## Minimum diffusivity under defect injection and the bound on $f_I$

A substitutional dopant that moves with the help of both self-interstitials and vacancies responds in two opposing ways when interstitials are injected. The interstitial-assisted part of its diffusivity rises with the interstitial concentration. The vacancy-assisted part falls, because recombination removes vacancies. The sum of the two parts has a floor, fixed by the fraction $f_I$ of equilibrium diffusion that proceeds through interstitials. A measured retardation therefore limits $f_I$ from above.

### Premises and notation

Let $C(x,t)$ be the concentration of the substitutional dopant A, and let $C_I$ and $C_V$ be the concentrations of interstitials and vacancies. An asterisk marks the value at thermal equilibrium of the point defects, at the same temperature. The premises are as follows.

1. The dopant migrates as the mobile pairs AI and AV, and by no other mechanism. The pairs have diffusivities $d_I$ and $d_V$.
2. The pairing reactions $A+I\rightleftharpoons AI$ and $A+V\rightleftharpoons AV$ are in local equilibrium:
$$C_{AI}=K_I\,C\,C_I,\qquad C_{AV}=K_V\,C\,C_V .$$
3. The pairs are dilute, so that their contribution to the total dopant concentration is neglected against $C$.
4. Temperature and Fermi level are uniform and constant, and they are the same with and without injection. There is then no electric field, and $d_I$, $d_V$, $K_I$ and $K_V$ are constants, each understood as an effective value for the charge states present.
5. $C_I$ and $C_V$ are uniform over the depth of the dopant profile. They may vary with time.
6. Recombination and generation of interstitial–vacancy pairs, $I+V\rightleftharpoons 0$, are in local equilibrium:
$$C_I C_V=C_I^*C_V^* .$$

Premise 6 is the law of mass action. If the net recombination rate is $k\,(C_IC_V-C_I^*C_V^*)$ with $k>0$, it states that this net rate vanishes.

### The diffusivity as a sum of two parts

The dopant flux is the sum of the two pair fluxes,
$$J=-d_I\frac{\partial C_{AI}}{\partial x}-d_V\frac{\partial C_{AV}}{\partial x}.$$
Insert the pair concentrations from premise 2. By premises 4 and 5, the factors $K_I C_I$ and $K_V C_V$ do not depend on $x$ and can be taken outside the derivatives:
$$J=-D\,\frac{\partial C}{\partial x},\qquad D=d_IK_IC_I+d_VK_VC_V .$$
At defect equilibrium this becomes $D^*=d_IK_IC_I^*+d_VK_VC_V^*$. The interstitial fraction is defined by
$$f_I=\frac{d_IK_IC_I^*}{D^*},\qquad 1-f_I=\frac{d_VK_VC_V^*}{D^*}.$$
Both terms of $D^*$ are non-negative, so $0\le f_I\le 1$. Dividing $D$ by $D^*$ gives
$$\frac{D}{D^*}=f_I\frac{C_I}{C_I^*}+(1-f_I)\frac{C_V}{C_V^*}.$$

Write $s=C_I/C_I^*$ for the interstitial supersaturation. Premise 6 gives $C_V/C_V^*=1/s$, and hence
$$\frac{D}{D^*}=g(s),\qquad g(s)=f_I\,s+\frac{1-f_I}{s}.$$
Interstitial injection means $s>1$, and vacancy injection means $s<1$.

### What a profile measures

The supersaturation may change during an anneal, so the meaning of a measured diffusivity has to be fixed. With dilute pairs, conservation of dopant atoms reads
$$\frac{\partial C}{\partial t}=D(t)\frac{\partial^2C}{\partial x^2}.$$
Define $\theta(t)=\int_0^tD(t')\,dt'$. Since $\partial C/\partial t=D\,\partial C/\partial\theta$, division by $D(t)$ yields
$$\frac{\partial C}{\partial\theta}=\frac{\partial^2C}{\partial x^2}.$$
For a given initial profile and zero dopant flux at the surface, the final profile depends on the anneal through $\theta$ alone. A comparison with an equilibrium anneal of the same duration $t$ therefore determines
$$r=\frac{\theta(t)}{D^*t}=\frac1t\int_0^t g\big(s(t')\big)\,dt' .$$
For constant $s$ this is $r=g(s)$. In general, $r$ is the time average of $g$. Any constant lower bound on $g$ is also a lower bound on $r$, because averaging preserves the inequality.

### The floor of the diffusivity

For every $s>0$, completing the square gives
$$g(s)-2\sqrt{f_I(1-f_I)}=\left(\sqrt{f_I\,s}-\sqrt{\frac{1-f_I}{s}}\right)^2\ge 0 .$$
The cross term of the square is $-2\sqrt{f_I(1-f_I)}$, since the factors $s$ and $1/s$ cancel under the root. Therefore
$$\boxed{\;\frac{D}{D^*}\ge 2\sqrt{f_I(1-f_I)}\;}$$

For $0<f_I<1$, equality requires the square to vanish, that is, $f_I s=(1-f_I)/s$. This happens at
$$s_m=\sqrt{\frac{1-f_I}{f_I}} .$$
At the minimum the two mechanisms carry equal parts of the diffusion. For $f_I=0$ one has $g=1/s$, and for $f_I=1$ one has $g=s$. In these two cases the floor is zero and is approached but not reached, as $s\to\infty$ and $s\to0$ respectively.

### When interstitial injection can retard diffusion

The floor refers to all positive $s$, whereas injection of interstitials restricts $s$ to values above 1. To see what this restriction does, subtract 1 from $g$ and factor:
$$g(s)-1=\frac{f_Is^2-s+1-f_I}{s}=\frac{(s-1)\,\big[f_Is-(1-f_I)\big]}{s}.$$
For $s>1$ the sign is that of the square bracket. Diffusion is retarded exactly when $f_Is<1-f_I$. For $f_I>0$ this is the window
$$1<s<\frac{1-f_I}{f_I}=s_m^2 .$$
The window is non-empty if and only if $f_I<1/2$, and the minimum at $s_m$ is then the geometric mean of its ends. Beyond the window, stronger injection enhances diffusion.

If $f_I\ge1/2$, then $f_Is-(1-f_I)>2f_I-1\ge0$ for every $s>1$, and diffusion is enhanced at every level of interstitial injection. The greatest lower bound of $D/D^*$ under interstitial injection is thus $2\sqrt{f_I(1-f_I)}$ for $f_I<1/2$ and 1 for $f_I\ge1/2$.

### The bound on the interstitial fraction

Suppose that $s(t)\ge1$ throughout the anneal and that the measured ratio satisfies $0<r<1$.

**Step 1: selecting the branch.** If $f_I$ were at least $1/2$, the factorization would give $g(s(t))\ge1$ at every time, and hence $r\ge1$. This contradicts the measurement, so $f_I<1/2$.

**Step 2: inserting the floor.** The time average obeys $r\ge2\sqrt{f_I(1-f_I)}$. Both sides are non-negative and can be squared:
$$r^2\ge4f_I(1-f_I)=1-(1-2f_I)^2 .$$
Rearranged, this is $(1-2f_I)^2\ge1-r^2$.

**Step 3: taking the root.** By step 1, $1-2f_I$ is positive. The positive root therefore applies, $1-2f_I\ge\sqrt{1-r^2}$, and
$$\boxed{\;f_I\le f_{\max}(r)=\frac{1-\sqrt{1-r^2}}{2}\;}$$

Step 1 is needed because the squared inequality is also satisfied by $f_I\ge(1+\sqrt{1-r^2})/2$. The known direction of the injection excludes that second branch.

For vacancy injection, $s(t)\le1$, exchange the roles of the two defects: replace $s$ by $1/s$ and $f_I$ by $1-f_I$. This leaves $g$ unchanged, and the same three steps give
$$f_I\ge\frac{1+\sqrt{1-r^2}}{2}.$$
Retardation under interstitial injection requires $f_I<1/2$, and retardation under vacancy injection requires $f_I>1/2$. Under the stated premises, a dopant with a fixed $f_I$ cannot show both.

### Sharpness, and the gain from knowing $s$

The bound cannot be tightened from $r$ alone. To prove this, take constant $s$ and solve $g(s)=r$ for $f_I$. Multiplication by $s$ gives $f_I(s^2-1)=rs-1$, so that
$$f_I=\frac{rs-1}{s^2-1},\qquad s>1 .$$
A known constant supersaturation thus turns the bound into a value. If $s$ is unknown, set $q=\sqrt{1-r^2}$, so that $r=\sqrt{(1-q)(1+q)}$. Then
$$f_{\max}-\frac{rs-1}{s^2-1}
=\frac{(1-q)s^2-2rs+(1+q)}{2(s^2-1)}
=\frac{\left(\sqrt{1-q}\,s-\sqrt{1+q}\right)^2}{2(s^2-1)}\ge0 .$$
This reproduces the bound by a second route. Equality holds at $s=\sqrt{(1+q)/(1-q)}=(1+q)/r$, which exceeds 1. The value $f_I=f_{\max}$ is therefore compatible with the measured $r$.

At fixed $f_I>0$, the equation $g(s)=r$ is the quadratic $f_Is^2-rs+(1-f_I)=0$, with the roots
$$s_\pm=\frac{r\pm\sqrt{r^2-4f_I(1-f_I)}}{2f_I},\qquad s_+s_-=\frac{1-f_I}{f_I}=s_m^2 .$$
A retardation above the floor thus corresponds to two supersaturations, one on each side of $s_m$. The measured $r$ does not decide between them.

### The role of the product condition

Let $v=C_V/C_V^*$ and relax premise 6 to $sv\ge1$. Then $v\ge1/s$, and
$$\frac{D}{D^*}=f_Is+(1-f_I)v\ge g(s).$$
Every lower bound used above survives, and so does the bound on $f_I$. Incomplete recombination that leaves the product above its equilibrium value is therefore harmless to the inference.

A product below equilibrium is different. Take $f_I=1/2$, $s=6/5$ and $v=2/5$, for which $sv=12/25$. The diffusivity ratio is $r=(6/5+2/5)/2=4/5$. The formula would then assert $f_I\le(1-3/5)/2=1/5$, although $f_I=1/2$. A vacancy deficit larger than recombination equilibrium permits can thus imitate a small interstitial fraction. The inference requires $C_IC_V\ge C_I^*C_V^*$ throughout the anneal.

### Why the floor is shallow near $f_I=1/2$

Let $\delta=1-2f_I$ with $0<\delta<1$. Since $4f_I(1-f_I)=1-\delta^2$, the largest possible retardation is
$$1-2\sqrt{f_I(1-f_I)}=1-\sqrt{1-\delta^2}=\frac{\delta^2}{1+\sqrt{1-\delta^2}} .$$
The denominator lies between 1 and 2, so the retardation lies between $\delta^2/2$ and $\delta^2$. It is of second order in the imbalance between the mechanisms: near $f_I=1/2$, the loss of vacancy-assisted diffusion is compensated to first order by the gain of interstitial-assisted diffusion.

Read in the other direction, the same relation makes a small retardation informative. With $\rho=1-r$, the bound becomes $\delta\ge\sqrt{\rho(2-\rho)}$, and this exceeds $\sqrt\rho$ for $0<\rho<1$.

### Numerical illustration: arsenic with a nearly balanced mechanism

Represent arsenic in silicon by a model dopant with the assumed interstitial fraction $f_I$ = 0.4. All results below are those of this model. The imbalance is $\delta$ = 0.200, and the floor is
$$\left(\frac{D}{D^*}\right)_{\min}=2\sqrt{f_I(1-f_I)},$$
which equals 0.9798. It is reached at $s_m$ = 1.225. Interstitial injection can therefore lower the diffusivity by at most 2.02 %. Retardation ends at $s=(1-f_I)/f_I$ = 1.50, where the diffusivity has returned to its equilibrium value.

| $s$ | interstitial part $f_Is$ | vacancy part $(1-f_I)/s$ | $D/D^*$ |
|---|---|---|---|
| 1 | 0.400 | 0.600 | 1 |
| 1.22 | 0.490 | 0.490 | 0.980 |
| 1.50 | 0.600 | 0.400 | 1 |
| 2 | 0.800 | 0.300 | 1.10 |
| 5 | 2 | 0.120 | 2.12 |

To express the floor as a length, define the diffusion length $L=2\sqrt{\theta}$, so that $L/L^*=\sqrt r$. For a given equilibrium length $L^*$ = 20 nm, the strongest retardation shortens it to 19.80 nm, a change of 0.203 nm.

Now apply the bound to two given readings, both taken under interstitial injection.

- A reading $r$ = 0.99 implies $f_I\le$ 0.429. The assumed fraction satisfies this condition. If $s$ was constant, it was either 1.06 or 1.41.
- A reading $r$ = 0.95 implies $f_I\le$ 0.344. This excludes the assumed fraction. The reading lies below the floor of the model, and no supersaturation $s$ can produce it while $C_IC_V=C_I^*C_V^*$ holds.

For the assumed fraction, a diffusivity reduction of more than 2.02 % under interstitial injection would thus contradict the premises. Either $f_I$ would have to be smaller, or at least one of the other premises would have to be given up.

The diffusivity ratio $D/D^*$ is plotted against the supersaturation $s$ at $C_IC_V=C_I^*C_V^*$, for the assumed $f_I$ = 0.4 and for $f_I$ = 0.344, the largest fraction compatible with the reading $r$ = 0.95. The curve for the assumed fraction crosses the line $r$ = 0.99 twice, once on each side of its minimum, but stays above the line $r$ = 0.95. The curve for the smaller fraction just touches that lower line.

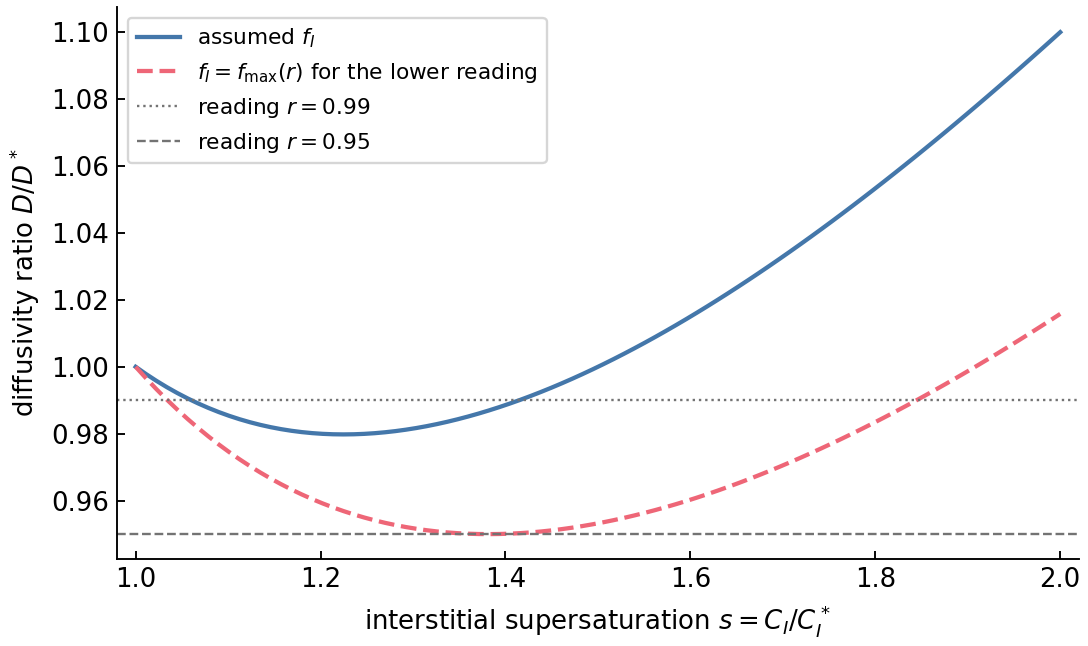

